\section*{Question}

An electron is bound to a shallow donor in a polar semiconductor. It couples weakly to longitudinal optical (LO) phonons, $\alpha\ll1$, and the donor Rydberg $R$ is much smaller than the phonon energy $\hbar\omega$. I have been told that the ground-state energy is $-\alpha\hbar\omega-(1+\alpha/6)R$, as if a polaron of mass $m(1+\alpha/6)$ moved in the statically screened Coulomb field. How does this follow from the Hamiltonian, and what bounds the error in $R/\hbar\omega$?

\section*{Answer}

The plan is to remove the lattice polarization due to the donor, compute the energy through first order in $\alpha$, and bound what is left over when $R/\hbar\omega$ is small.

\subsection*{1. Premises and conventions}

The electron has an isotropic parabolic band of mass $m$. The donor is a fixed point charge $+e$ at the origin. The LO phonons have one energy $\hbar\omega$ and couple linearly to charge. The crystal is a continuum of volume $\Omega\to\infty$, so wavevector sums become integrals over all $\mathbf k$. I use SI units with $q^2=e^2/(4\pi\varepsilon_0)$, where $\varepsilon_0$ is the vacuum permittivity. The relative permittivities are $\varepsilon_s$ (static) and $\varepsilon_\infty$ (high-frequency). Define
\begin{equation}
\ell=\sqrt{\frac{\hbar}{2m\omega}},\qquad
\alpha=\frac{q^2}{2\ell\hbar\omega}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right),\qquad
|V_k|^2=\frac{4\pi\alpha(\hbar\omega)^2\ell}{\Omega k^2}.
\label{defs}
\end{equation}
The electron and the donor have opposite charges, so their couplings have opposite signs:
\begin{equation}
H=\frac{p^2}{2m}-\frac{q^2}{\varepsilon_\infty r}+\sum_{\mathbf k}\hbar\omega\, b_{\mathbf k}^\dagger b_{\mathbf k}
+\sum_{\mathbf k}\left[V_k b_{\mathbf k}\left(e^{i\mathbf k\cdot\mathbf r}-1\right)+\mathrm{h.c.}\right].
\label{H0}
\end{equation}
The expansion in $\alpha$ is made at fixed $m$, $\omega$ and $\varepsilon_s$, and Rayleigh--Schr\"odinger perturbation theory is assumed to apply.

\subsection*{2. Static screening}

Substitute $b_{\mathbf k}=a_{\mathbf k}+V_k^*/\hbar\omega$, which preserves the commutation relations. The terms linear in $a_{\mathbf k}$ that come from the donor cancel. Two new terms appear: the constant $-\sum|V_k|^2/\hbar\omega$ and the potential
\begin{equation}
\sum_{\mathbf k}\frac{2|V_k|^2}{\hbar\omega}\cos(\mathbf k\cdot\mathbf r)
=\frac{2\alpha\hbar\omega\,\ell}{r}
=\frac{q^2}{r}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right),
\label{screen}
\end{equation}
where $\sum_{\mathbf k}4\pi\cos(\mathbf k\cdot\mathbf r)/(\Omega k^2)=1/r$ was used. The constant is the polarization energy of the ionized donor. It is subtracted with a wavevector cutoff in place, and the cutoff is then removed. This fixes the zero of energy. Adding \eqref{screen} to the Coulomb term of \eqref{H0} gives
\begin{equation}
H=\frac{p^2}{2m}-\frac{q^2}{\varepsilon_s r}+\sum_{\mathbf k}\hbar\omega\, a_{\mathbf k}^\dagger a_{\mathbf k}
+\sum_{\mathbf k}\left[V_k a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+\mathrm{h.c.}\right].
\label{H1}
\end{equation}

Without the coupling that remains in \eqref{H1}, the ground state is hydrogenic:
\begin{equation}
\psi=\frac{e^{-r/a}}{\sqrt{\pi a^3}},\qquad a=\frac{\hbar^2\varepsilon_s}{mq^2},\qquad
R=\frac{mq^4}{2\hbar^2\varepsilon_s^2}=\frac{\hbar^2}{2ma^2}.
\label{hyd}
\end{equation}
Write $T=p^2/2m$, $V=-q^2/(\varepsilon_s r)$ and $h=T+V+R$. Then $h\ge0$ and $h\psi=0$.

\subsection*{3. The energy through first order in $\alpha$}

The coupling changes the phonon number by one, so its expectation value in the phonon vacuum is zero. Its second-order contribution is linear in $\alpha$:
\begin{equation}
E=-R-\sum_{\mathbf k}|V_k|^2J_k+O(\alpha^2),\qquad
J_k=\langle\psi|e^{i\mathbf k\cdot\mathbf r}(h+\hbar\omega)^{-1}e^{-i\mathbf k\cdot\mathbf r}|\psi\rangle .
\label{second}
\end{equation}
Since $e^{i\mathbf k\cdot\mathbf r}\,\mathbf p\,e^{-i\mathbf k\cdot\mathbf r}=\mathbf p-\hbar\mathbf k$,
\begin{equation}
J_k=\langle\psi|G|\psi\rangle,\qquad G=(D+h-B)^{-1},
\label{J}
\end{equation}
with
\begin{equation}
\epsilon_k=\frac{\hbar^2k^2}{2m},\qquad D=\hbar\omega+\epsilon_k,\qquad B=\frac{\hbar\,\mathbf k\cdot\mathbf p}{m}.
\end{equation}

Let $\chi=B\psi$. Applying $G(D+h-B)=1$ to $\psi$ gives $G\psi=(\psi+G\chi)/D$. Using this relation twice, with $\langle\psi|\chi\rangle=0$ by parity, yields
\begin{equation}
J_k=\frac1D+\frac{\langle\chi|G|\chi\rangle}{D^2}.
\label{identity}
\end{equation}
No expansion in $R$ has been made so far.

\subsection*{4. Two hydrogenic matrix elements}

Take the $z$ axis along $\mathbf k$. Differentiating $\psi$ gives
\begin{equation}
\chi=\frac{i\hbar^2k}{ma}\cos\theta\,\psi,\qquad
\langle\chi|\chi\rangle=\frac{\hbar^4k^2}{3m^2a^2}=\frac43\,\epsilon_kR .
\label{norm}
\end{equation}
The function $\cos\theta\,\psi$ has angular momentum $l=1$. Compared with $h\psi=0$, the operator $h$ acquires the centrifugal term, so $h(\cos\theta\,\psi)=(\hbar^2/mr^2)\cos\theta\,\psi$. With $\langle r^{-2}\rangle=2/a^2$ and an angular average of $1/3$ for $\cos^2\theta$,
\begin{equation}
\langle\chi|h|\chi\rangle=4\epsilon_kR\cdot\frac{\hbar^2}{m}\cdot\frac13\cdot\frac2{a^2}
=\frac{16}{3}\,\epsilon_kR^2 .
\label{hchi}
\end{equation}

\subsection*{5. Bounds on $\langle\chi|G|\chi\rangle$}

\textbf{Lower bound.} The operator $G$ is positive, because $D+h-B$ is unitarily equivalent to $h+\hbar\omega$. The Cauchy--Schwarz inequality therefore gives
$\langle\chi|G|\chi\rangle\langle\chi|G^{-1}|\chi\rangle\ge\langle\chi|\chi\rangle^2$.
By parity $\langle\chi|B|\chi\rangle=0$, and \eqref{norm} and \eqref{hchi} give $\langle\chi|h|\chi\rangle=4R\langle\chi|\chi\rangle$. Hence
\begin{equation}
\langle\chi|G|\chi\rangle\ge\frac{4\epsilon_kR/3}{D+4R}
\ge\frac{4\epsilon_kR}{3D}-\frac{16\,\epsilon_kR^2}{3D^2}.
\label{lower}
\end{equation}

\textbf{Upper bound.} Let $G_0=(D+h)^{-1}$ and $\varphi=G_0\chi$. Iterating the resolvent identity gives $G=G_0+G_0BG_0+G_0BGBG_0$. The middle term has zero expectation value in $\chi$ by parity. Also $G_0\le1/D$ and $G\le1/\hbar\omega$, so
\begin{equation}
\langle\chi|G|\chi\rangle\le\frac{4\epsilon_kR}{3D}+\frac{\|B\varphi\|^2}{\hbar\omega}.
\label{upper1}
\end{equation}

To bound the last term, note that $G_0$ is rotationally invariant, so $\varphi$ has the form $\cos\theta f(r)$. Its Fourier transform has the form $\cos\theta_p\,g(p)$. The average of $\cos^2\theta_p$ in this state is the integral of $\cos^4\theta_p$ over directions divided by that of $\cos^2\theta_p$, namely $3/5$. Therefore
\begin{equation}
\|B\varphi\|^2=\frac{\hbar^2k^2}{m^2}\langle\varphi|p_z^2|\varphi\rangle
=\frac{12}{5}\,\epsilon_k\langle\varphi|T|\varphi\rangle .
\label{angle}
\end{equation}

The operator $T/4+V$ describes a hydrogenic electron of mass $4m$. Its lowest $l=1$ level has principal quantum number 2 and energy $-4R/2^2=-R$. On $l=1$ states this means $T/4+V+R\ge0$, hence $h\ge3T/4$. Since $G_0$ is a function of $h$ with $G_0\le1/D$,
\begin{equation}
\langle\varphi|T|\varphi\rangle\le\frac43\langle\varphi|h|\varphi\rangle
\le\frac{4}{3D^2}\langle\chi|h|\chi\rangle
=\left(\frac83\right)^2\frac{\epsilon_kR^2}{D^2}.
\label{kinetic}
\end{equation}
Inserting \eqref{angle} and \eqref{kinetic} in \eqref{upper1} gives
\begin{equation}
\langle\chi|G|\chi\rangle\le\frac{4\epsilon_kR}{3D}
+\frac{16^2}{15}\,\frac{\epsilon_k^2R^2}{\hbar\omega D^2}.
\label{upper}
\end{equation}
The bounds \eqref{lower} and \eqref{upper} have the same term linear in $R$.

\subsection*{6. The wavevector integrals}

With $u=k\ell$ we have $\epsilon_k=\hbar\omega u^2$ and $D=\hbar\omega(1+u^2)$. For any function $F$ of $k$ for which the integral converges, \eqref{defs} gives
\begin{equation}
\sum_{\mathbf k}|V_k|^2F=\frac{2\alpha}{\pi}(\hbar\omega)^2\int_0^\infty F\,du .
\label{rule}
\end{equation}
The integrals needed are
\begin{equation}
\int_0^\infty\!\frac{du}{1+u^2}=\frac\pi2,\qquad
\int_0^\infty\!\frac{u^2\,du}{(1+u^2)^3}=\frac\pi{16},
\label{ints1}
\end{equation}
\begin{equation}
\int_0^\infty\!\frac{u^2\,du}{(1+u^2)^4}=\int_0^\infty\!\frac{u^4\,du}{(1+u^2)^4}=\frac\pi{32}.
\label{ints2}
\end{equation}
The first term of \eqref{identity} contributes $-\alpha\hbar\omega$ to the energy. The common linear term of the bounds contributes
\begin{equation}
-\frac{2\alpha}{\pi}\cdot\frac43\cdot\frac{\pi}{16}\,R=-\frac{\alpha}{6}R .
\label{shift}
\end{equation}
Applying \eqref{ints2} to the remaining terms bounds the remainder $\rho$, and the result is
\begin{equation}
E=-\alpha\hbar\omega-\left(1+\frac\alpha6\right)R+\rho+O(\alpha^2),\qquad
-\frac{16}{15}\frac{\alpha R^2}{\hbar\omega}\le\rho\le\frac13\frac{\alpha R^2}{\hbar\omega}.
\label{result}
\end{equation}
Thus $\rho=O(\alpha R^2/\hbar\omega)$. The $O(\alpha^2)$ term is separate and is not bounded by this inequality.

The increase of the binding energy above $R$, measured from the free-polaron level $-\alpha\hbar\omega$ and divided by $\alpha R$, is plotted through first order in $\alpha$ as the bounds from \eqref{result} against $R/\hbar\omega$; in these units no other parameter enters. The bounds meet at the polaron-mass value $1/6$ as $R/\hbar\omega\to0$ and separate linearly, with the upper bound moving away from this value faster than the lower one.

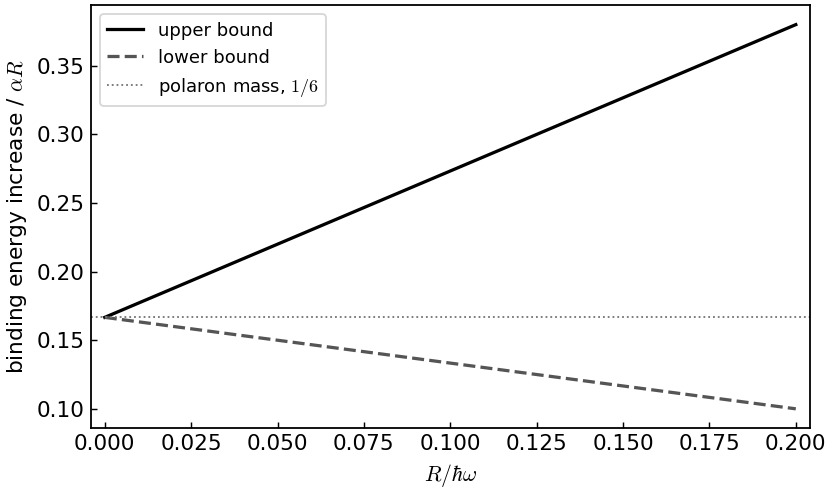

\subsection*{7. Why the factor is the polaron mass}

Remove the donor and give the electron--phonon system total momentum $\mathbf P$, with $P^2/2m<\hbar\omega$. Through first order in $\alpha$ its energy is
\begin{equation}
E(P)=\frac{P^2}{2m}-\sum_{\mathbf k}\frac{|V_k|^2}{D-\hbar\mathbf k\cdot\mathbf P/m}.
\label{free}
\end{equation}
The denominator is positive, since it is at least $(\sqrt{\epsilon_k}-\sqrt{P^2/2m})^2+\hbar\omega-P^2/2m$. Expand to second order in $P$. The linear term vanishes on averaging over directions of $\mathbf k$, and the average of $(\hbar\mathbf k\cdot\mathbf P/m)^2$ is $\frac43\epsilon_kP^2/2m$. The integral is the one in \eqref{shift}, so
\begin{equation}
E(P)=-\alpha\hbar\omega+\frac{P^2}{2m}\left(1-\frac\alpha6\right)+O(P^4).
\label{mass}
\end{equation}
Through first order in $\alpha$ the polaron mass is therefore $m_p=m(1+\alpha/6)$. By \eqref{hyd} a hydrogenic binding energy is proportional to the mass at fixed $\varepsilon_s$. A particle of mass $m_p$ in the potential $-q^2/(\varepsilon_sr)$ thus has binding energy $(1+\alpha/6)R$. Adding the free-polaron energy $-\alpha\hbar\omega$ reproduces \eqref{result} without its remainders.

\subsection*{8. Numerical illustration: a donor in a model polar semiconductor}

Take a model doped semiconductor with these assumed parameters: $m=0.02\,m_e$ ($m_e$ is the free-electron mass), $\varepsilon_s=15$, $\varepsilon_\infty=12$ and $\hbar\omega=30\,\mathrm{meV}$. Equations \eqref{defs} and \eqref{hyd} give
\begin{equation}
\alpha=0.0502,\qquad R=1.21\,\mathrm{meV},\qquad \frac{R}{\hbar\omega}=0.0403,
\end{equation}
\begin{equation}
a=39.7\,\mathrm{nm},\qquad \ell=7.97\,\mathrm{nm}.
\end{equation}
Both expansion parameters are below one tenth. The free-polaron shift is $-\alpha\hbar\omega=-1.51\,\mathrm{meV}$. The binding energy measured from that level, and the total energy, are
\begin{equation}
\left(1+\frac\alpha6\right)R=1.2195\,\mathrm{meV},\qquad
E=-2.7254\,\mathrm{meV}.
\end{equation}
Through first order in $\alpha$, the bounds in \eqref{result} place the model's binding energy between $1.2187$ and $1.2221\,\mathrm{meV}$. This whole interval lies above $R$, so at this order the coupling that remains in \eqref{H1} raises the model's binding energy above its statically screened value $R$.